Dear colleague,

Half of your Cu(100) surface is covered with nitrogen and half is bare, and the two kinds of region form parallel stripes. Suppose one thing is changed and the rest is held fixed: the stress difference, the boundary energy, the stiffness of the substrate, the coverage, or the width assigned to a boundary. **Does the equilibrium period grow or shrink, and by how much?** I first derive the period, then predict each direction by argument, and then calculate the sizes.

## The model and its period

The stripes are straight, infinitely long and parallel to $y$. One period $D$ contains a covered stripe of width $\theta D$ and a bare one of width $(1-\theta)D$; your case is $\theta=1/2$. The substrate is a linear elastic, isotropic half-space with Young's modulus $E$ and Poisson ratio $\nu$, in plane strain. I write $M=E/(1-\nu^2)$.

Let $t$ be the surface stress $\tau$ of the covered region minus that of the bare one, for the component normal to the boundaries. Surface stress loads the substrate with the tangential force density $d\tau/dx$. With the covered stripes at $kD<x<kD+\theta D$, for all integers $k$, this means line forces $+t$ at $x=kD$ and $-t$ at $x=kD+\theta D$, per unit length of boundary.

A line force $F$ along $+x$ at the origin produces the radial stress $\sigma_{rr}=-2F\cos\varphi/(\pi r)$, with $\varphi$ measured from $+x$ into the solid (Flamant's solution). At the free surface this gives $\sigma_{xx}=-2F/(\pi x)$. In plane strain, with no normal stress on the surface, the strain is $\sigma_{xx}/M$, and integration gives

$$u(x)=-\frac{2F}{\pi M}\ln|x|+\text{const}.$$

Now add the forces of all periods, counting equally many on both sides. Euler's product for the sine turns the sum into

$$u(x)=-\frac{2t}{\pi M}\ln\left|\frac{\sin(\pi x/D)}{\sin(\pi x/D-\pi\theta)}\right| .$$

This displacement is periodic, so it contains no mean strain. I have set its additive constant to zero, because the forces in a period sum to zero and the constant cannot change the energy.

At a boundary, the logarithm of that boundary's own force diverges. The convention is to replace its distance $|x|$ by a cutoff $a$. The displacements at the two boundaries are then $u_+$ and $u_-=-u_+$, with

$$u_+=\frac{2t}{\pi M}\ln\frac{D\sin\pi\theta}{\pi a}.$$

The surface stress contributes the energy $-t(u_+-u_-)$ per period and unit length, and the strained solid stores half that amount with the opposite sign. The sum is $-t\,u_+$. Each period also has two boundaries, each costing $g$ per unit length; $g$ excludes the elastic relaxation just counted. Hence the part of the energy per area that depends on $D$ is

$$e(D)=\frac{2}{D}\left[g-C\ln\frac{D\sin\pi\theta}{\pi a}\right],\qquad C=\frac{(1-\nu^2)t^2}{\pi E}=\frac{t^2}{\pi M}.$$

Its derivative is

$$e'(D)=\frac{2}{D^2}\left[C\ln\frac{D\sin\pi\theta}{\pi a}-g-C\right].$$

The bracket rises with $D$ and passes through zero once, from negative to positive. The zero is therefore the minimum:

$$D^*=\frac{\pi a}{\sin\pi\theta}\,e^{1+g/C},\qquad D^*\big|_{\theta=1/2}=\pi a\,e^{1+g/C}.$$

The energy there is $e(D^*)=-2C/D^*$.

## The reference state

For copper I use the room-temperature elastic constants listed by D. N. Blaschke: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The model replaces the cubic crystal by an isotropic solid with the Voigt averages

$$K=\frac{C_{11}+2C_{12}}{3},\qquad G_V=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

In terms of the bulk modulus $K$ and a shear modulus $G$,

$$M=\frac{4G\,(K+G/3)}{K+4G/3},$$

which gives $M=$ 162 GPa.

The other parameters are assumed: $t=$ 1.0 N/m, $g=$ 2.0 meV/Å and $a=$ 0.25 nm. They give $C=$ 1.23 meV/Å and the ratio $r=g/C=$ 1.63. The reference period is $D_0=$ 10.9 nm, so each stripe is 5.46 nm wide. These lengths and all the responses below belong to the model with its assumed parameters.

## Directions, by reasoning

At the minimum the bracket in $e'(D)$ vanishes, so

$$\ln\frac{D^*\sin\pi\theta}{\pi a}=1+\frac gC .$$

The relaxation gained per boundary must exceed its cost $g$ by exactly $C$. This condition settles the directions for $g>0$.

1. **Larger stress difference.** $C$ grows as $t^2$, so $g/C$ falls. A smaller logarithm satisfies the condition, and the period shrinks. Reversing the sign of $t$ reverses every force and every displacement, leaves $t^2$ alone, and does not change the period.

2. **Larger boundary energy.** Each boundary needs more relaxation to repay its cost. The boundaries move apart, and the period grows.

3. **Softer substrate.** The same forces produce larger displacements. $C$ grows as $1/M$, and the period shrinks.

4. **Coverage away from one half.** One of the two stripes becomes narrow, and its opposite forces partly cancel each other's displacement. This appears as $\sin\pi\theta<1$. The period must grow to restore the relaxation, whether nitrogen is removed or added, because $\sin\pi\theta$ is symmetric about $\theta=1/2$.

5. **Larger cutoff at fixed $g$.** The self-term yields less relaxation. The period grows in proportion to $a$.

For small changes, the logarithm of $D^*$ also gives the strengths:

$$\frac{\partial\ln D^*}{\partial\ln t}=-2r,\qquad \frac{\partial\ln D^*}{\partial\ln g}=\frac{\partial\ln D^*}{\partial\ln M}=r,\qquad \frac{\partial\ln D^*}{\partial\ln a}=1 .$$

A small fractional change in stress difference thus acts twice as strongly as the same fractional change in boundary energy, and in the opposite direction. For coverage, the derivative $\partial\ln D^*/\partial\theta=-\pi\cot\pi\theta$ vanishes at one half. The response starts at second order:

$$\frac{D^*}{D_0}=1+\frac{\pi^2}{2}\left(\theta-\tfrac12\right)^2+\dots$$

## Sizes, by calculation

**Stress difference.** Let $t$ rise from 1.0 to 1.1 N/m, a factor $s=$ 1.10. The period changes by the factor

$$\frac{D^*}{D_0}=\exp\left[r\left(\frac{1}{s^2}-1\right)\right],$$

which is 0.753. The new period is 8.22 nm. The linear estimate $1-2r(s-1)$ gives the factor 0.674 and so overstates the fall. The reason is convexity: $1/s^2-1\ge-2(s-1)$ and $e^z\ge1+z$, so the full factor cannot lie below the linear one.

**Boundary energy.** Let $g$ rise from 2.0 to 2.2 meV/Å. The factor is $\exp[(g'-g)/C]$, where $g'$ is the new value. It equals 1.18, and the period becomes 12.8 nm.

**Stiffness.** Replace the Voigt shear modulus by the Reuss average

$$G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},$$

with the same $K$. The shear modulus falls from 54.8 to 40.1 GPa, and $M$ falls to 127 GPa. Since $r$ is proportional to $M$, the factor is $\exp[r(M'/M-1)]$, with $M'$ the new modulus. It equals 0.700, and the period becomes 7.65 nm. The choice of isotropic average therefore enters the predicted period through the exponent.

**Coverage.** Let $\theta$ fall from one half to 0.3. The factor is $1/\sin\pi\theta=$ 1.24, and the period becomes 13.5 nm. The covered stripe is now 4.05 nm wide and the bare stripe 9.44 nm. The period has grown while the covered stripe has narrowed: its width is proportional to $\theta/\sin\pi\theta$, which rises with $\theta$ between 0 and 1.

**Cutoff.** Let $a$ rise from 0.25 to 0.30 nm at fixed $g$. The factor is the ratio of the cutoffs, 1.20, and the period becomes 13.1 nm.

The plot below shows $D^*/D_0$ when one parameter is multiplied by the factor on the horizontal axis and the others keep their reference values: $t=$ 1.0 N/m, $g=$ 2.0 meV/Å, $M=$ 162 GPa, $a=$ 0.25 nm and $\theta=1/2$. The period falls with $t$ and rises with $g$, $M$ and $a$; $g$ and $M$ share one curve, which is steeper than the line for $a$. The coverage curve is flat at the reference state and rises on both sides.

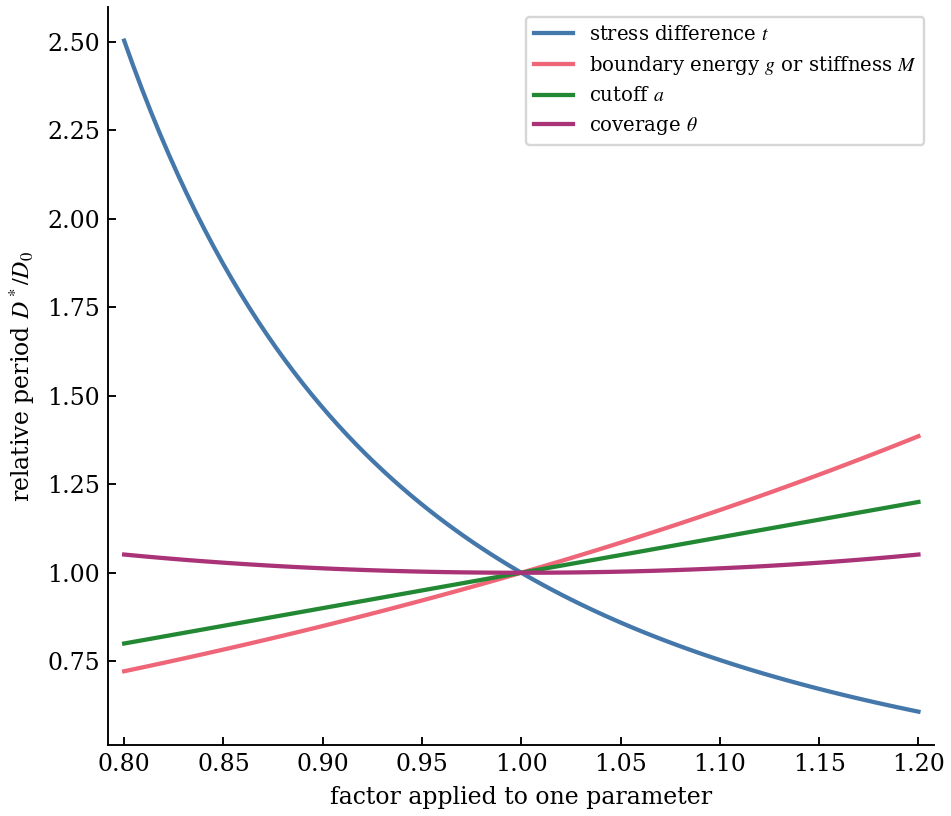

| Single change | New period (nm) | Factor |
|---|---:|---:|
| Larger $t$ | 8.22 | 0.753 |
| Larger $g$ | 12.8 | 1.18 |
| Softer half-space | 7.65 | 0.700 |
| Lower $\theta$ | 13.5 | 1.24 |
| Larger $a$, fixed $g$ | 13.1 | 1.20 |
| Reversed sign of $t$ | 10.9 | 1 |

## Changes that hide each other

An unchanged period does not prove unchanged parameters. At fixed $a$, $M$ and $\theta$, the period depends on $g/t^2$. The increase of $t$ to 1.1 N/m is cancelled if $g$ rises at the same time by the factor $s^2$, to 2.42 meV/Å. The period then stays at $D_0$, but $C$ has grown by $s^2$, so the energy minimum $-2C/D_0$ is deeper by that factor.

The cutoff and the boundary energy are linked more closely still. Replace $a$ by $\lambda a$ and $g$ by $g-C\ln\lambda$, with $\lambda>0$. Then $e(D)$ is the same at every $D$, and neither the period nor the depth of the minimum changes. For the larger cutoff above, the equivalent boundary energy is 1.78 meV/Å. A value of $g$ therefore has to be quoted with its $a$. If you compare two preparations, keep one cutoff for both; a difference in fitted $g$ then reflects the model's boundary cost and not a change of convention.